Anisokinetic sampling of submicron oxide powder: a wrong solution and its correction

PROBLEM

The exhaust duct of a chemical vapour deposition (CVD) reactor has a diameter of 100 mm and carries gas at a uniform speed U₀ = 10 m/s. The gas holds oxide powder at a uniform number concentration C₀. A thin-walled probe of inlet diameter D = 10 mm points straight into the stream and draws gas at an inlet speed U = 2.5 m/s. A counter behind it reads C = 2000 cm⁻³ for particles of diameter d = 300 nm. A check at the inlet speed 5 m/s reads 1990 cm⁻³. The readings are made up for the exercise, and each is uncertain by 2 %.

Find C₀ and the rate at which the duct carries particles of this size.

Premises. The flow is steady and incompressible. The particles are spheres that do not affect the gas or one another, and far upstream they move with it. Linear drag is the sole force on them; gravity and diffusion are left out. Every particle that passes through the inlet is counted. A particle of velocity v in gas of local velocity u obeys

τ dv/dt = u − v,  with τ = ρ d² Cc/(18η).  (1)

Here τ is the relaxation time from Stokes drag, ρ the particle density, η the gas viscosity and Cc the Cunningham factor, which is modelled as Cc = 1 + bλ/d with λ the mean free path. The assumed parameters are ρ = 2000 kg/m³, η = 2 × 10⁻⁵ Pa s, λ = 70 nm and b = 3. Results that depend on them belong to this model powder and model gas.

Conventions. The inlet area is S = πD²/4. The sampled concentration C is the number of particles entering per unit time, Ṅ, divided by the gas volume entering per unit time, US. The sampled-to-true ratio, the speed ratio and the Stokes number are

A = C/C₀,  R = U₀/U,  St = τU₀/D.

A bias is called negligible when |A − 1| is smaller than the uncertainty of a reading.

1. THE ATTEMPT (WRONG)

The following argument is wrong, and so is its answer.

(W1) The probe draws the gas volume US per unit time.

(W2) The particles approach at speed U₀, and all those heading for the inlet area enter it. Hence Ṅ = C₀U₀S.

(W3) The counter therefore reads C = Ṅ/(US) = C₀U₀/U = RC₀.

(W4) With R = 4.0, the reading must be divided by R. This gives C₀ = 500 cm⁻³ (wrong).

(W5) Multiplying by U₀ and the duct area gives 3.93 × 10⁷ particles per second (wrong).

2. THE SYMPTOM

The duct has one concentration, so the two readings must lead to the same C₀. Treated by (W3), the check reading, for which R = 2.0, gives 995 cm⁻³. That is 1.99 times the result of (W4). The raw readings differ by just 0.50 %, which is within their uncertainty. The supposed correction has turned two readings that agree into two results that disagree.

The fault also shows without a second reading. The factor in (W3) contains no property of the particle. If the argument were sound, it would hold for particles as small as we please, and for marked molecules of the gas itself. It would then make the gas in the probe R times as dense as the gas in the duct, against the premise of incompressible flow.

3. THE FAULTY LINE

The faulty line is (W2). Lines (W3) to (W5) follow from it correctly.

Far upstream, the gas volume flowing through an area S per unit time is U₀S, but the probe accepts US. The fraction 1 − 1/R of that gas, here 75 %, turns aside and passes outside the rim. Line (W2) supposes that the particles in this gas keep straight on and leave it.

Whether they can do so is settled by (1). In gas at rest, a particle launched at speed U₀ slows as exp(−t/τ) and travels the distance τU₀. The Stokes number compares this stopping distance with D, the scale on which the gas turns. For the counted particles,

Cc = 1.70,  τ = 8.50 × 10⁻⁷ s,  τU₀ = 0.00850 mm,  St = 8.50 × 10⁻⁴.

Line (W2) needs a stopping distance that is long compared with the inlet diameter. Here it is less than a thousandth of that diameter. The attempt applied a correction without first finding the Stokes number.

4. THE MENDED DERIVATION

Particle balance

Let S₀ be the cross-section, far upstream, of the bundle of particle paths that end in the inlet. In a steady state every particle crossing S₀ enters the probe, so Ṅ = C₀U₀S₀. This replaces (W2), and it gives

A = U₀S₀/(US) = R S₀/S.  (2)

The task is to find S₀. The attempt set it equal to S.

The two limits

Take the probe to disturb the gas within a region of size of order D, with gas speeds there of order U₀. Measure velocities in units of U₀ and time in units of D/U₀. Equation (1) becomes St dv/dt = u − v, with the solution

v(t) = v(0) exp(−t/St) + (1/St) ∫₀ᵗ u(t′) exp[−(t − t′)/St] dt′,  (3)

where u(t′) is the gas velocity at the position of the particle at time t′. Crossing the disturbed region takes a time of order 1.

For St → 0 the first term vanishes. The weight in the integral has a total that tends to 1 and is concentrated at t′ = t. Thus v → u wherever u is continuous, and the particle paths become streamlines. The bundle is then the stream tube of the sampled gas, for which conservation of volume gives U₀S₀ = US. By (2),

A → 1 as St → 0.  (4)

For St → ∞ the integral term is of order 1/St and the first term tends to v(0). The particles keep their upstream velocity and move on straight lines parallel to the axis. For a thin-walled, aligned probe this gives S₀ = S, and by (2),

A → U₀/U as St → ∞.  (5)

Both limits hold at fixed R, whether U is below or above U₀. Line (W3) is the limit (5), used at a Stokes number that calls for (4).

A model flow for finite Stokes number

To put a number on the remaining bias we need a flow field. Take U < U₀, and assume that the gas slows linearly over a zone of length D in front of the inlet. Let x run along the axis from the start of this zone, so that the inlet plane is x = D, and let r be the distance from the axis. For x < 0 the stream is uniform. For 0 < x < D and r ≤ D/2 the assumed field is

uₓ = U₀ − sx,  uᵣ = sr/2,  with s = (U₀ − U)/D.

The axial speed runs from U₀ to U. The divergence is ∂uₓ/∂x + (1/r) ∂(r uᵣ)/∂r = −s + s = 0, as required.

A particle enters the zone at t = 0 and radius r₀, with axial speed U₀ and no radial speed. With t again the physical time, (1) reads

τ d²x/dt² + dx/dt = U₀ − sx,
τ d²r/dt² + dr/dt = sr/2.

Introduce

θ = st,  ε = sτ = (1 − 1/R) St,  W = 1 − sx/U₀,  G = r/r₀.

With primes for derivatives with respect to θ, the equations become

εW″ + W′ + W = 0,  W(0) = 1,  W′(0) = −1,  (6)
εG″ + G′ − G/2 = 0,  G(0) = 1,  G′(0) = 0.  (7)

For ε < 1/4 the solution of (6) is

W = [(m₁ + 1) exp(m₂θ) − (m₂ + 1) exp(m₁θ)]/(m₁ − m₂),

where m₁ = [−1 + √(1 − 4ε)]/(2ε) and m₂ = [−1 − √(1 − 4ε)]/(2ε). For ε > 1/4 it is

W = exp(−κθ) [cos ωθ + ((κ − 1)/ω) sin ωθ],

where κ = 1/(2ε) and ω = √(4ε − 1)/(2ε). For any ε > 0 the solution of (7) is

G = [n₁ exp(n₂θ) − n₂ exp(n₁θ)]/(n₁ − n₂),

where n₁ = [−1 + √(1 + 2ε)]/(2ε) and n₂ = [−1 − √(1 + 2ε)]/(2ε).

The particle reaches the inlet plane at θ*, the first root of W(θ*) = 1/R. This time does not depend on r₀. The particle enters if r₀G(θ*) < D/2. Since n₁ > 0 > n₂, G increases with θ, so an entering particle stays within r ≤ D/2 throughout. The bundle has the area S₀ = S/G(θ*)², and (2) gives

A = R/G(θ*)².  (8)

Small Stokes number

For ε → 0 both m₂ and n₂ behave as −1/ε, and their exponentials vanish at θ* faster than any power of ε. The other two roots are

m₁ = −1 − ε + O(ε²),  n₁ = 1/2 − ε/4 + O(ε²).

The coefficient of exp(m₁θ) in W is 1 + O(ε²), and that of exp(n₁θ) in G is 1 − ε/2 + O(ε²). To first order in ε, therefore,

θ* = (1 − ε) ln R,
ln G(θ*) = −ε/2 + (1/2 − 3ε/4) ln R.

Equation (8) gives ln A = ln R − 2 ln G(θ*) = ε[1 + (3/2) ln R], that is,

A = 1 + K St + O(St²),  K = (1 − 1/R)[1 + (3/2) ln R].  (9)

This reproduces (4) and shows that the bias of the model vanishes in proportion to St. For the speeds of the problem, K = 2.31.

Large Stokes number

For ε → ∞, (6) gives W = 1 − θ + O(1/ε), so θ* = 1 − 1/R + O(1/ε). Equation (7) gives G″ = 1/(2ε) to leading order, so G = 1 + θ²/(4ε) + O(1/ε²). Then (8) becomes

A = R[1 − (1 − 1/R)/(2 St) + O(1/St²)],  (10)

which reproduces (5).

5. THE SIZE OF THE ERROR

The counted particles

At St = 8.50 × 10⁻⁴, equation (8) gives A = 1.00196. The bias is 0.196 %, and the first-order result (9) gives 0.196 %. It is less than a tenth of the uncertainty of the reading, and so is negligible. The duct concentration is

C₀ = C/A = 1996 cm⁻³.

For the check reading, (8) gives A = 1.00087 and C₀ = 1988 cm⁻³. The two results agree within the uncertainty, so the symptom has gone.

Relative to the true value C/A, the uncorrected reading has the error A − 1, and the value C/R has the error A/R − 1. Leaving the reading alone overstates C₀ by 0.196 %. Dividing it by R understates C₀ by 75.0 %. The error made by the attempt is 380 times the bias it set out to remove.

Other submicron sizes

At the same speeds, (1) and (8) give:

d (nm) | St | bias A − 1 (%) | error of C/R (%)
100 | 1.72 × 10⁻⁴ | 0.0398 | −75.0
300 | 8.50 × 10⁻⁴ | 0.196 | −75.0
1000 | 0.00672 | 1.56 | −74.6

By (9), the bias reaches the relative uncertainty δ of a reading at St = δ/K = 0.00866. From (1), the diameter with this Stokes number satisfies d² + bλd = 18ηDδ/(ρU₀K). The positive root is d = 1150 nm. Since τ increases with d, the first-order bias is negligible for all submicron sizes in this model duct.

Up to what size can the reading be left alone, and does dividing by R help beyond it? The plot shows the magnitudes of the errors of C and C/R from (8) against d, together with the first-order bias (9), for the model powder and gas at U₀ = 10 m/s, R = 4.0 and D = 10 mm. The error of the raw reading follows (9) closely and passes the uncertainty of 2 % near d = 1150 nm, whereas C/R is too low by about 75 % at every submicron size and remains the worse estimate over the whole range shown.

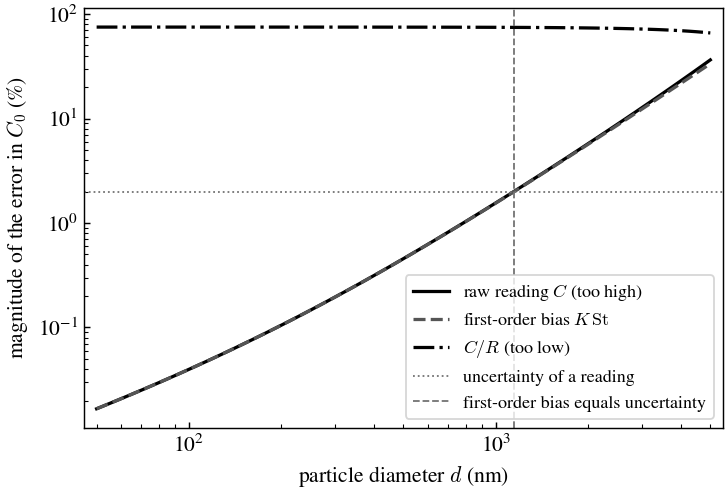

Where the factor U₀/U belongs

At R = 4.0, equation (8) passes between the two limits as follows:

St | A | error of C (%) | error of C/R (%)
0.01 | 1.023 | 2.32 | −74.4
0.1 | 1.245 | 24.5 | −68.9
1 | 2.885 | 189 | −27.9
10 | 3.855 | 285 | −3.63
100 | 3.985 | 299 | −0.374

In the first two rows the raw reading is closer to the truth than C/R. In the last three C/R is closer, and it comes within the uncertainty of a reading in the last row alone. The Stokes number of that row is 1.2 × 10⁵ times that of the counted particles.

ANSWER

The count at d = 300 nm needs no correction for anisokinetic sampling. The duct concentration is C₀ = 2000 cm⁻³, uncertain by 2 %. Multiplied by U₀ and the duct area, it gives 1.57 × 10⁸ particles of this size per second. The wrong attempt, with 500 cm⁻³ and 3.93 × 10⁷ particles per second, is too low by a factor of 3.99.